Wall velocity and breakdown with non-adiabatic torque: working notes

1. Model and conventions

I take a straight, uniform, infinitely long track along x. Its magnetization Ms m(x,t) has a fixed length Ms and is uniform over the cross-section. Units are SI. In spin space I use right-handed axes e₁, e₂, e₃, with e₃ the easy axis and e₂ the hard axis, and write m = (sinθ cosφ, sinθ sinφ, cosθ). A prime means ∂/∂x and a subscript t a time derivative. The energy per unit cross-section is E = ∫w dx, with

w = A(θ′² + sin²θ φ′²) + (K + K_d sin²φ) sin²θ.   (1)

The exchange stiffness A, the easy-axis constant K and the hard-axis constant K_d are positive. I treat magnetostatic energy as a local contribution to K and K_d. There is no applied field, no pinning and no chiral exchange term.

Let γ > 0 be the magnitude of the gyromagnetic ratio, γ₀ = μ₀γ, and H = −(δE/δm)/(μ₀Ms) the effective field. My equation of motion is the Landau–Lifshitz–Gilbert equation with adiabatic and non-adiabatic spin-transfer torques:

mₜ = −γ₀ m × H + α m × mₜ − u m′ + βu m × m′.   (2)

The damping α > 0 and the non-adiabaticity β ≥ 0 are constants. The drift velocity u is the flux of magnetic moment carried by the current, divided by Ms, and I orient x so that u ≥ 0. For carriers of moment gμ_B/2 and charge of magnitude e, with effective polarization P and a current density of magnitude j, it is u = gμ_B Pj/(2eMs). I take γ = gμ_B/ħ. Spin-orbit coupling enters through the values of K, K_d, α, β and P; the model has no current-induced spin-orbit field.

My abbreviations are

S = Ms/γ,   H_K = 2K_d/(μ₀Ms),   ω = K_d/S = γ₀H_K/2,
Δ₀ = √(A/K),   κ = K_d/K,   r = √(1 + κ).

The unit vectors of increasing θ and φ obey m × e_θ = e_φ and m × e_φ = −e_θ. Resolving (2) along them gives

θₜ + uθ′ + sinθ (αφₜ + βuφ′) = −E_φ/(S sinθ),   (3)
sinθ (φₜ + uφ′) − (αθₜ + βuθ′) = E_θ/S,   (4)

where the functional derivatives of E are

E_θ = −2(Aθ′)′ + (Aφ′² + K + K_d sin²φ) sin2θ,
E_φ = −2(A sin²θ φ′)′ + K_d sin²θ sin2φ.   (5)

The wall has θ → 0 on the far left and θ → π on the far right. A rotation of m by π about e₁ leaves (1) and (2) unchanged and reverses both domains, so the opposite wall has the same velocity and threshold.

The result I want is that steady motion has

v = βu/α   (6)

up to the breakdown drive

u_W = αγ₀Δ_eff H_K/(2|β − α|),   with Δ_eff = 2Δ₀/(1 + r),   (7)

and that for β = α there is no breakdown and v = u.

2. First route: a travelling-wave solution of the field equation

The velocity. I look for a profile that moves without change of shape, m = m(ξ) with ξ = x − vt and v unknown. I require m′ → 0 in both domains and a finite ∫|m′|² dξ. Each time derivative becomes −v times a space derivative, and (3) and (4) turn into

(u − v)θ′ + (βu − αv) sinθ φ′ = −E_φ/(S sinθ),   (8)
(u − v) sinθ φ′ − (βu − αv)θ′ = E_θ/S.   (9)

I multiply (9) by θ′ and (8) by −sinθ φ′ and add. The terms in u − v cancel. With |m′|² = θ′² + sin²θ φ′², what remains is

−S(βu − αv)|m′|² = E_θ θ′ + E_φ φ′
= [(K + K_d sin²φ) sin²θ − A|m′|²]′.   (10)

The last equality follows by differentiating the bracket and comparing with (5). The bracket vanishes in both domains, so integration over the track gives

(βu − αv) ∫|m′|² dξ = 0.

The integral is positive, because m changes from e₃ to −e₃. Hence v = βu/α. This is (6), and I have used no particular shape of the wall to get it.

The profile. It remains to find the drives at which such a wall exists. With βu − αv = 0, I try a uniform azimuth φ. Equation (9) then reduces to E_θ = 0, that is,

Aθ″ = (K + K_d sin²φ) sinθ cosθ.

Multiplying by θ′ and integrating from the left domain gives Aθ′² = (K + K_d sin²φ) sin²θ. For θ rising from 0 to π this means θ′ = sinθ/Δ, and so

tan(θ/2) = exp(ξ/Δ),   Δ(φ) = Δ₀/√(1 + κ sin²φ).   (11)

In (8) the left side is now (u − v) sinθ/Δ and the right side is −ω sinθ sin2φ. Both have the same dependence on ξ, so the equation holds at every point provided that

v − u = (β − α)u/α = ωΔ(φ) sin2φ.   (12)

Equations (6), (11) and (12) together solve (2). They show that a wall which moves at a velocity different from u must tilt out of the e₁–e₃ plane, and that the hard-axis torque on the tilted wall supplies the difference v − u.

The end of the family. The right side of (12) is bounded. To find its largest value I put s = sin²φ and f = Δ(φ) sin2φ/Δ₀, so that f² = 4s(1 − s)/(1 + κs). Using κ = r² − 1, I can complete a square:

4/(1 + r)² − f² = 4[1 − (1 + r)s]²/[(1 + r)²(1 + κs)].   (13)

The right side is non-negative and vanishes at s = 1/(1 + r). Since f is continuous and odd in φ, it takes all values between −2/(1 + r) and 2/(1 + r) and none outside. Equation (12) therefore has a solution for

|β − α|u/α ≤ 2ωΔ₀/(1 + r) = ωΔ_eff

and none beyond. With ω = γ₀H_K/2 this is (7).

The length in the threshold is thus Δ_eff, the harmonic mean of the widths Δ₀ at φ = 0 and Δ₀/r at φ = π/2. It differs from the width of the last steady wall, which is Δ₀/√r by (11). As κ → 0 both lengths tend to Δ₀, and the tilt at breakdown tends to π/4 in magnitude.

How much drive can a steady wall take up by tilting? The plot shows the reduced drive |β − α|u/(αωΔ₀) = |f| that (12) requires at each tilt, for κ → 0 and for κ = 1, 3 and 8. A drive below the maximum of a curve is met at two tilts, which merge at the marked breakdown point of height Δ_eff/Δ₀ = 2/(1 + r); as κ grows, the tilted wall narrows more strongly, and this point moves to a smaller tilt and a lower reduced drive.

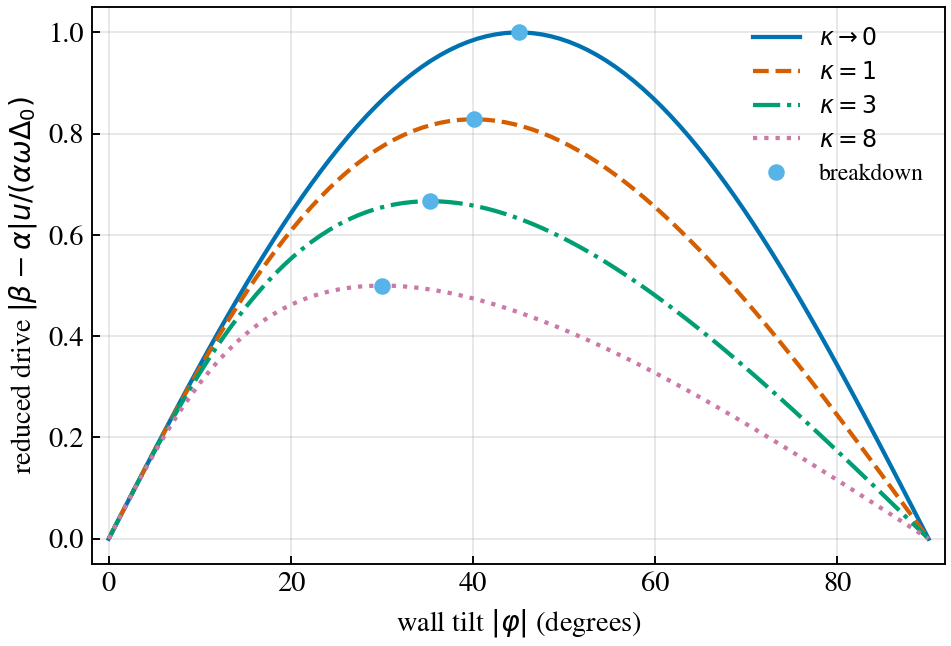

The same bound from the tails. I can replace the premise of uniform azimuth by a premise about the approach to the left domain. For v = βu/α the terms in α and β cancel in (2), leaving V m′ = γ₀ m × H with V = v − u. From (1),

γ₀H = (2/S)[Am″ − K m₁e₁ − (K + K_d)m₂e₂].

I linearize about m = e₃ and take m₁ and m₂ proportional to exp(λξ), with λ real and positive:

Vλ m₁ = (2/S)(K + K_d − Aλ²) m₂,
Vλ m₂ = (2/S)(Aλ² − K) m₁.

A non-zero solution needs a vanishing determinant. With y = λ²Δ₀², that condition reads

V² = (4AK/S²)(r² − y)(y − 1)/y
= (4AK/S²)[(r − 1)² − (y − r)²/y].   (14)

Since y > 0, I get |V| ≤ 2√(AK)(r − 1)/S, which equals ωΔ_eff. Any travelling wall with such an exponential tail therefore obeys the bound (7), whatever its azimuth does in the core.

The case β = α. Here (2) can be written as

(∂ₜ + u∂ₓ)m = −γ₀ m × H + α m × (∂ₜ + u∂ₓ)m.

In the coordinate x − ut this is the equation without current, because the energy is invariant under translation. Each zero-current solution m₀(x,t) thus gives a driven solution m₀(x − ut,t). In particular the static wall is carried along at v = u, untilted and with its rest width, for every u. There is no breakdown.

3. Second route: variational reduction to three coordinates

I now start again from (3) and (4), assume no travelling wave, and derive equations of motion for the position, tilt and width of the wall. Breakdown will appear as the loss of their fixed points.

The variational form. I introduce a Lagrangian density ℓ and a Rayleigh dissipation density ρ:

ℓ = −Sφ sinθ (θₜ + uθ′) − w,
ρ = (αS/2)|mₜ + (βu/α)m′|².   (15)

The rule is that the variation of ∫∫ℓ dx dt with respect to each angle equals the derivative of ρ with respect to that angle's rate. For θ and for φ it gives

−S sinθ (φₜ + uφ′) + E_θ + S(αθₜ + βuθ′) = 0,
S sinθ (θₜ + uθ′) + E_φ + S sin²θ (αφₜ + βuφ′) = 0.

These are (4) and (3), so (15) represents the model. If I restrict m to a family with coordinates X, and set L = ∫ℓ dx and R = ∫ρ dx, the rule becomes

d/dt(∂L/∂Xₜ) − ∂L/∂X + ∂R/∂Xₜ = 0.   (16)

The trial family. I take the shape from the wall of least energy at rest. The terms of (1) in φ′ and K_d are non-negative and vanish for φ = 0. The rest can be written as

w = (√A θ′ − √K sinθ)² + 2√(AK) sinθ θ′.

The last term integrates to 4√(AK) for any wall, so the minimum has θ′ = sinθ/Δ₀, or tan(θ/2) = exp(x/Δ₀) up to a shift. I let this shape move, tilt and stretch:

tan(θ/2) = exp z,   z = [x − q(t)]/Δ(t),   φ = φ(t).   (17)

Here Δ is a free coordinate. For this family

sinθ = sech z,   θ′ = (sech z)/Δ,   θₜ = −(qₜ + zΔₜ)(sech z)/Δ.

The integrals I need, taken over the whole line, are ∫sech²z dz = 2, ∫z sech²z dz = 0 and I = ∫z² sech²z dz = π²/6. With dx = Δ dz they give

L = 2Sφ(qₜ − u) − 2[A/Δ + Δ(K + K_d sin²φ)],   (18)
R = αS[(qₜ − βu/α)²/Δ + Δφₜ² + IΔₜ²/(2Δ)].   (19)

The reduced equations. Applying (16) to q, φ and Δ in turn, I find

φₜ + αqₜ/Δ = βu/Δ,   (20)
qₜ − αΔφₜ = u + ωΔ sin2φ,   (21)
Δₜ = C[A/Δ − Δ(K + K_d sin²φ)],   (22)

with C = 2/(αSI). Solving the first two for the rates gives

(1 + α²)φₜ = (β − α)u/Δ − αω sin2φ,   (23)
(1 + α²)qₜ = (1 + αβ)u + ωΔ sin2φ.   (24)

The position q appears on no right side. Equations (22) and (23) therefore form a closed system for φ and Δ, and steady motion is a fixed point of that system.

The fixed points. Setting φₜ = 0 in (20) gives qₜ = βu/α at once, which is (6). To see when a fixed point exists, I define the reduced drive

η = (β − α)u/(αωΔ₀)

and again write s = sin²φ. Equation (22) requires Δ² = Δ₀²/(1 + κs), and (23) requires Δ sin2φ = ηΔ₀. Squaring the second condition and eliminating Δ, I obtain

p(s) = 4s² − (4 − κη²)s + η² = 0.   (25)

For η ≠ 0 the product of the roots is positive. They are real and positive when 4 − κη² ≥ 4|η|; otherwise they are complex or negative. Positive roots lie below 1, because (25) can be written as 4s(1 − s) = η²(1 + κs). Each of them fixes φ modulo π, since sin2φ must have the sign of η. Solving κη² + 4|η| − 4 ≤ 0 for |η| gives

|η| ≤ η_W = 2(r − 1)/κ = 2/(1 + r).

By the definition of η this is u ≤ αωΔ₀η_W/|β − α|, which is (7) again. At equality the two roots merge at s_W = 1/(1 + r).

Stability. Below the threshold p(s_W) = r(η² − η_W²) is negative, so one root lies on each side of s_W. I linearize (23) and (22) about a fixed point and use the fixed-point conditions to eliminate u and A. The Jacobian J has the entries

∂φₜ/∂φ = −2αω cos2φ/(1 + α²),
∂φₜ/∂Δ = −αω sin2φ/[(1 + α²)Δ],
∂Δₜ/∂φ = −CKκΔ sin2φ,
∂Δₜ/∂Δ = −2CK(1 + κs).

With cos2φ = 1 − 2s and sin²2φ = 4s(1 − s), its determinant is

det J = 4αωCK(1 − 2s − κs²)/(1 + α²).   (26)

The factor 1 − 2s − κs² decreases with s and vanishes at s_W. At the smaller root the determinant is thus positive. Both diagonal entries are negative there, because s < s_W < 1/2, so this fixed point is stable. At the larger root the determinant is negative and the fixed point is a saddle. At u_W the stable point meets the saddle, and beyond u_W neither exists.

For β = α the drive drops out of (22) and (23). The fixed point φ = 0, Δ = Δ₀ is then stable for every u, and (24) gives qₜ = u. Again there is no breakdown.

Beyond the threshold. For this step I add a premise: I drop (22) and freeze the width. With a constant Δ, equation (23) has fixed points up to u = αωΔ/|β − α|. I choose Δ = Δ_eff, so that the threshold stays at (7). For u > u_W the rate φₜ keeps the sign of β − α, and the wall precesses. With a = (β − α)u/Δ_eff and b = αω, the time for φ to change by π is

τ = (1 + α²) ∫ dφ/|a − b sin2φ| = π(1 + α²)/√(a² − b²),

where the integral runs from 0 to π. The mean precession rate is therefore (β − α)√(u² − u_W²)/[(1 + α²)Δ_eff]. Averaging (20) over τ gives the mean velocity

⟨v⟩ = βu/α − (β − α)√(u² − u_W²)/[α(1 + α²)].   (27)

This joins (6) at u_W. It lies below βu/α for β > α and above it for β < α. As u → ∞, the ratio ⟨v⟩/u tends to (1 + αβ)/(1 + α²).

4. Numbers for a model track

I let a model track stand for a GaMnAs strip with strong spin-orbit coupling. All its parameters are assumed round values, and the results belong to the model. I assume Ms = 30000 A/m, A = 10⁻¹³ J/m, K = 4000 J/m³, K_d = 1000 J/m³, g = 2 and P = 0.5. I represent the strong coupling by an assumed damping α = 0.1 and a larger assumed non-adiabaticity β = 0.3.

These inputs give κ = 0.250, μ₀H_K = 66.7 mT, Δ₀ = 5 nm and Δ_eff = 4.72 nm. The largest steady value of |v − u| is ωΔ_eff = 27.7 m/s. Breakdown occurs at u_W = 13.8 m/s, which corresponds to j_W = 1.43 × 10¹⁰ A/m², and the wall then moves at v_W = βu_W/α = 41.5 m/s. Putting the rest width Δ₀ in place of Δ_eff would raise the threshold by the factor (1 + r)/2 = 1.06.

As an operating point below breakdown I choose u = 10 m/s, or j = 1.04 × 10¹⁰ A/m². The stable root of (25) gives a tilt of 22.0 degrees and a width of 4.91 nm. The wall moves at 30 m/s and, once in steady motion, covers a bit spacing of 100 nm in 3.33 ns.

Varying β with the other parameters fixed, I get:

β/α = 0:   u_W = 27.7 m/s,   v_W = 0
β/α = 1/2:   u_W = 55.4 m/s,   v_W = 27.7 m/s
β/α = 1:   no breakdown,   v = u
β/α = 2:   u_W = 27.7 m/s,   v_W = 55.4 m/s
β/α = 5:   u_W = 6.92 m/s,   v_W = 34.6 m/s

For β = 0 the steady wall tilts and stays at rest up to u_W = ωΔ_eff, although the track has no pinning. For β > α, raising β increases the slope v/u but lowers both u_W and v_W = βωΔ_eff/(β − α), and v_W tends to ωΔ_eff as β/α → ∞. With the original β and a drive of 2u_W, the frozen-width formula (27) gives ⟨v⟩ = 35.6 m/s, which is less than v_W.

5. What each route assumes

Both routes assume the energy (1) and the dynamics (2). That means one space dimension, a fixed length of the magnetization, local anisotropy with K and K_d positive, and constant α > 0, β and u. They assume an infinite track with no field, pinning, chiral exchange, spin-orbit field or thermal noise. The quantity β is defined by the Gilbert form (2), and H_K is the hard-axis anisotropy field.

The first route assumes a profile that translates rigidly between two uniform domains. For the velocity (6) it needs no shape: it uses the translation invariance of the energy and the equal energy densities of the two domains, which make the integral of (10) vanish. For existence up to u_W it constructs a solution of the full field equation with uniform azimuth. Its exclusion of steady motion beyond u_W covers walls with uniform azimuth and walls with a tail of real exponential rate. Its statement for β = α rests on a change of coordinate and holds for every solution of (2). For β ≠ α it treats existence and makes no premise or claim about stability.

The second route allows time dependence but assumes that the wall stays in the family (17), with a uniform tilt and a fixed functional shape. Its threshold and its stability result are statements about the three coordinates q, φ and Δ. The mean velocity (27) rests on the further premise of a frozen width, which (6) and (7) do not need.

The two routes agree because the travelling walls (11) belong to the family (17), and the fixed-point conditions of (22) and (23) are the same equations as the width in (11) and the tilt condition (12). Every fixed point of the reduced system is therefore a solution of the full equation (2), moving at v = βu/α.